\section*{Softening voltage of a gold relay contact}

\subsection*{Question}

A closed gold relay contact is represented by a model metal. Its two equal banks fill half-spaces and touch through one circular orifice of radius $a=10$~nm in a thin insulating screen. The electron mean free path is assumed to be $\ell=40$~nm. The far ends of the banks are at $T_0=293$~K, and the metal softens at $T_s=373$~K. Find the voltage $V$ between the far ends at which the hottest part of the lattice reaches $T_s$ in the steady state. [20 marks]

\textbf{Premises.} The electrons are degenerate. The density of states and the speed are constant over the energies that carry current. The conductivity $\sigma$ and the path $\ell$ do not depend on temperature, and the thermopower is zero. All heat leaves through the metal. Where electrons and lattice share a local temperature $T$, electrons carry the heat and the Wiedemann--Franz law $\kappa=L\sigma T$ holds with the Sommerfeld value
\begin{equation}
L=\frac{\pi^2}{3}\left(\frac{k_B}{e}\right)^2 ,
\label{lorenz}
\end{equation}
which is 0.0244~mV$^2$/K$^2$.

\textbf{Convention.} In either bank, $\psi$ is the magnitude of the electrochemical potential, in volts, measured from the symmetry plane of the contact. It tends to $V/2$ at the far end. The current $I$ is positive.

\subsection*{Attempt (wrong: it reaches a false softening voltage)}

By symmetry no heat crosses the plane of the orifice. The power released between that plane and the equipotential surface $\psi$ is $I\psi$, so this is the heat flowing outward through the surface.

Take two neighbouring equipotentials, and let $T$ depend on position through $\psi$ alone. Current and heat then flow through the same geometry, and their ratio is
\begin{equation}
\frac{I\psi}{I}=-\frac{\kappa}{\sigma}\frac{dT}{d\psi}
\quad\Longrightarrow\quad
-LT\,dT=\psi\,d\psi .
\label{local}
\end{equation}
Integrate from the orifice, where $\psi=0$ and $T=T_m$, to the far end:
\begin{equation}
L\int_{T_0}^{T_m}T\,dT=\int_0^{V/2}\psi\,d\psi
\quad\Longrightarrow\quad
T_m^2=T_0^2+\frac{V^2}{4L}.
\label{wrong}
\end{equation}
The radius has dropped out. Setting $T_m=T_s$ gives
\begin{equation}
V_w=2\sqrt{L\,(T_s^2-T_0^2)} ,
\label{vwrong}
\end{equation}
that is, $V_w=72.2$~mV. \textbf{This answer is wrong.}

\subsection*{The symptom}

The attempt requires more current than the orifice can pass. [4 marks]

\textbf{Current implied by the attempt.} If Ohm's law holds locally everywhere, the current density in the orifice at distance $r$ from its centre is that of Maxwell's constriction,
\begin{equation}
j(r)=\frac{\sigma V}{\pi\sqrt{a^2-r^2}},
\qquad
I_w=\int_0^a j(r)\,2\pi r\,dr=2\sigma aV .
\label{maxwell}
\end{equation}

\textbf{Current available.} Let $\nu$ be the density of states per volume, both spins included, and $v$ the Fermi speed. The diffusive conductivity contains the average of $\cos^2\theta$ over all directions, which is $1/3$. The flux onto a plane from one side contains the integral of $\cos\theta$ over half the directions, divided by $4\pi$, which is $1/4$. A potential difference $U$ between the electrons arriving from the two sides therefore gives
\begin{equation}
\sigma=\frac{e^2\nu v\ell}{3},
\qquad
I=\pi a^2\,\frac{e^2\nu v}{4}\,U=\frac{3\pi\sigma a^2}{4\ell}\,U .
\label{sharvin}
\end{equation}
Collisions in the banks leave the arriving electrons with potentials between those of the two far ends, so $U\le V$. The available current is thus at most $3\pi\sigma a^2V/(4\ell)$. The attempt exceeds this bound by the factor
\begin{equation}
\frac{I_w}{3\pi\sigma a^2V/(4\ell)}=\frac{8\ell}{3\pi a},
\label{excess}
\end{equation}
which is 3.40 for the model contact. Since no current can exceed the bound, the local description fails here.

\subsection*{The faulty line}

The fault is the lower limit $\psi=0$ in equation~(\ref{wrong}). It carries the local law (\ref{local}) through a region in which electrons do not collide. [3 marks]

The potential that belongs to equation~(\ref{maxwell}) shows how much of the answer comes from that region. At distance $z$ from the orifice along the axis,
\begin{equation}
\psi(z)=\frac V2-\int_0^a\frac{j(r)\,2\pi r\,dr}{2\pi\sigma\sqrt{r^2+z^2}}
=\frac V\pi\arctan\frac za .
\label{axis}
\end{equation}
By equation~(\ref{local}), the share of $T_m^2-T_0^2$ that is lost between the orifice and $z=\ell$ is $[(2/\pi)\arctan(\ell/a)]^2$. For the model contact this share is 71.2 per cent. The attempt thus places that part of the rise within one free path of the orifice, where its local temperature and local Ohm's law have no basis.

\subsection*{Mended derivation}

\textbf{Step 1: the collisionless region.} Draw a hemisphere of radius $\ell$ around the orifice in each bank. The model assumes that electrons cross the space between the two hemispheres without collisions. Each hemisphere absorbs the electrons that reach it and emits electrons in equilibrium at its own potential and at the lattice temperature $T_1$. Beyond the hemispheres the local laws hold. [2 marks]

Let $V_B$ be the voltage between the hemispheres. All electrons that arrive at the orifice come from them, so equation~(\ref{sharvin}) applies with $U=V_B$:
\begin{equation}
V_B=R_BI,\qquad R_B=\frac{4\ell}{3\pi\sigma a^2}.
\label{rb}
\end{equation}

\textbf{Step 2: where the heat appears.} Let $f_1$ and $f_2$ be the Fermi functions of the emitting and the receiving hemisphere, with chemical potentials $\mu_1=\mu_2+eV_B$ and the common temperature $T_1$. Then
\begin{equation}
\int(f_1-f_2)\,dE=eV_B,\qquad
\int(E-\mu_2)(f_1-f_2)\,dE=\frac{(eV_B)^2}{2}.
\label{fermi}
\end{equation}
The mean heat delivered to the receiving hemisphere per transferred electron is the ratio of the two integrals, $eV_B/2$. The receiving hemisphere therefore gains the power $IV_B/2$. The total power is $IV_B$, so the other hemisphere gains the same amount. [3 marks]

The lattice between the hemispheres receives no heat and is bounded by metal at $T_1$ on both sides, so it too is at $T_1$. In the banks $T$ falls outward, as Step~3 shows. The temperature to be set equal to $T_s$ is therefore $T_1$.

\textbf{Step 3: the banks.} On each hemisphere $\psi=V_B/2$. The heat leaving it is $IV_B/2=I\psi$. Farther out, Joule heat adds $I\,d\psi$ for each step $d\psi$, so the outward heat flow remains $I\psi$. Equation~(\ref{local}) thus holds from $\psi=V_B/2$ onward, and $T$ falls as $\psi$ grows. With the corrected limit,
\begin{equation}
L\int_{T_0}^{T_1}T\,dT=\int_{V_B/2}^{V/2}\psi\,d\psi
\quad\Longrightarrow\quad
T_1^2=T_0^2+\frac{V^2-V_B^2}{4L}.
\label{right}
\end{equation}
[3 marks]

\textbf{Step 4: the division of the voltage.} Outside the hemispheres the current spreads radially. The two banks together have the resistance
\begin{equation}
R_D=2\int_\ell^\infty\frac{dr}{2\pi\sigma r^2}=\frac{1}{\pi\sigma\ell}.
\label{rd}
\end{equation}
Define $x$ as the ratio of this resistance to that of the collisionless region:
\begin{equation}
x=\frac{R_D}{R_B}=\frac{3a^2}{4\ell^2},
\qquad
\frac{V_B}{V}=\frac{1}{1+x}.
\label{ratio}
\end{equation}
The conductivity cancels, so its value is not needed. For the model contact $x=0.0469$ and $V_B/V=0.955$. [2 marks]

\textbf{Step 5: the softening voltage.} Insert equation~(\ref{ratio}) into equation~(\ref{right}) and set $T_1=T_s$:
\begin{equation}
V_s=2\sqrt{L\,(T_s^2-T_0^2)}\;\frac{1+x}{\sqrt{x(2+x)}} .
\label{final}
\end{equation}
The result is
\begin{equation}
V_s=244\ \mathrm{mV}.
\label{answer}
\end{equation}
Of this voltage, 233~mV lies between the hemispheres and 10.9~mV in the two banks. [1 mark]

Step~5 is plotted here as the softening voltage $V_s$ against the orifice radius $a$, with $\ell=40$~nm, $T_0=293$~K and $T_s=373$~K held fixed. The narrower the orifice, the higher $V_s$ rises, whereas the attempt gives $V_w=72.2$~mV at every radius.

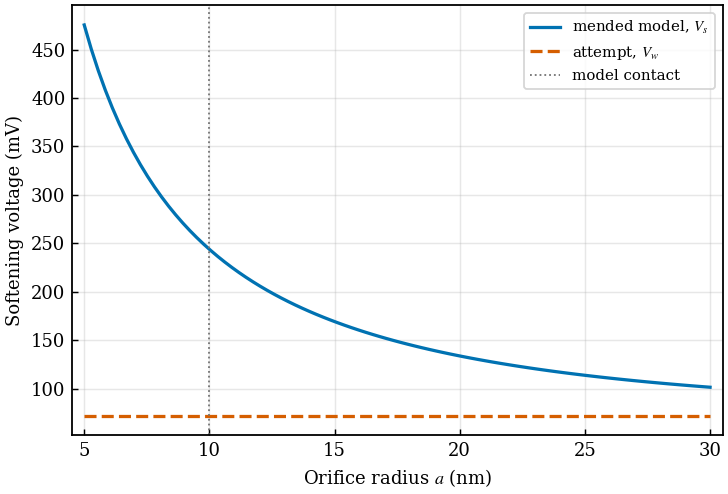

\textbf{Check by heat flow.} Calculate the temperature directly from the heat that crosses a hemisphere of radius $r\ge\ell$. This heat is the power released on the inner hemisphere plus the Joule heat released between $\ell$ and $r$:
\begin{equation}
Q(r)=\frac{IV_B}{2}+\frac{I^2}{2\pi\sigma}\left(\frac1\ell-\frac1r\right).
\label{heat}
\end{equation}
Fourier's law, $Q=-2\pi r^2L\sigma T\,dT/dr$, then gives
\begin{equation}
\frac L2\,(T_1^2-T_0^2)=\int_\ell^\infty\frac{Q(r)\,dr}{2\pi\sigma r^2}
=\frac{(V_B+V_D)^2-V_B^2}{8},
\qquad V_D=R_DI .
\label{check}
\end{equation}
Since $V=V_B+V_D$, this is equation~(\ref{right}).

\textbf{A second trap.} Replacing $V$ by $V_D$ in equation~(\ref{wrong}) does not mend it. The correct numerator is
\begin{equation}
V^2-V_B^2=V_D^2+2V_BV_D .
\label{trap}
\end{equation}
The term $2V_BV_D$ comes from heat that is released on the hemispheres and must pass through the banks. Its share of the numerator is $2/(2+x)$, or 97.7 per cent here. An answer that uses $V_D$ alone loses the marks for Steps~2 and~3.

\subsection*{Size of the error}

Dividing equation~(\ref{vwrong}) by equation~(\ref{final}) gives
\begin{equation}
\frac{V_w}{V_s}=\frac{\sqrt{x(2+x)}}{1+x}.
\label{error}
\end{equation}
This ratio depends on $a/\ell$ alone and tends to zero with it. The two results for the model contact are:

\begin{center}
\begin{tabular}{lcc}
\hline
 & Attempt & Mended model\\
\hline
Softening voltage (mV) & 72.2 & 244\\
Highest lattice temperature at $V_w$ (K) & 373 & 300.9\\
\hline
\end{tabular}
\end{center}

The attempt puts the softening voltage too low by 70.4 per cent. The mended value is 3.38 times as large. At the voltage where the attempt predicts softening, the lattice of the model contact is 7.9~K above $T_0$, instead of the 80~K needed. These figures belong to the model with its assumed free path. [2 marks]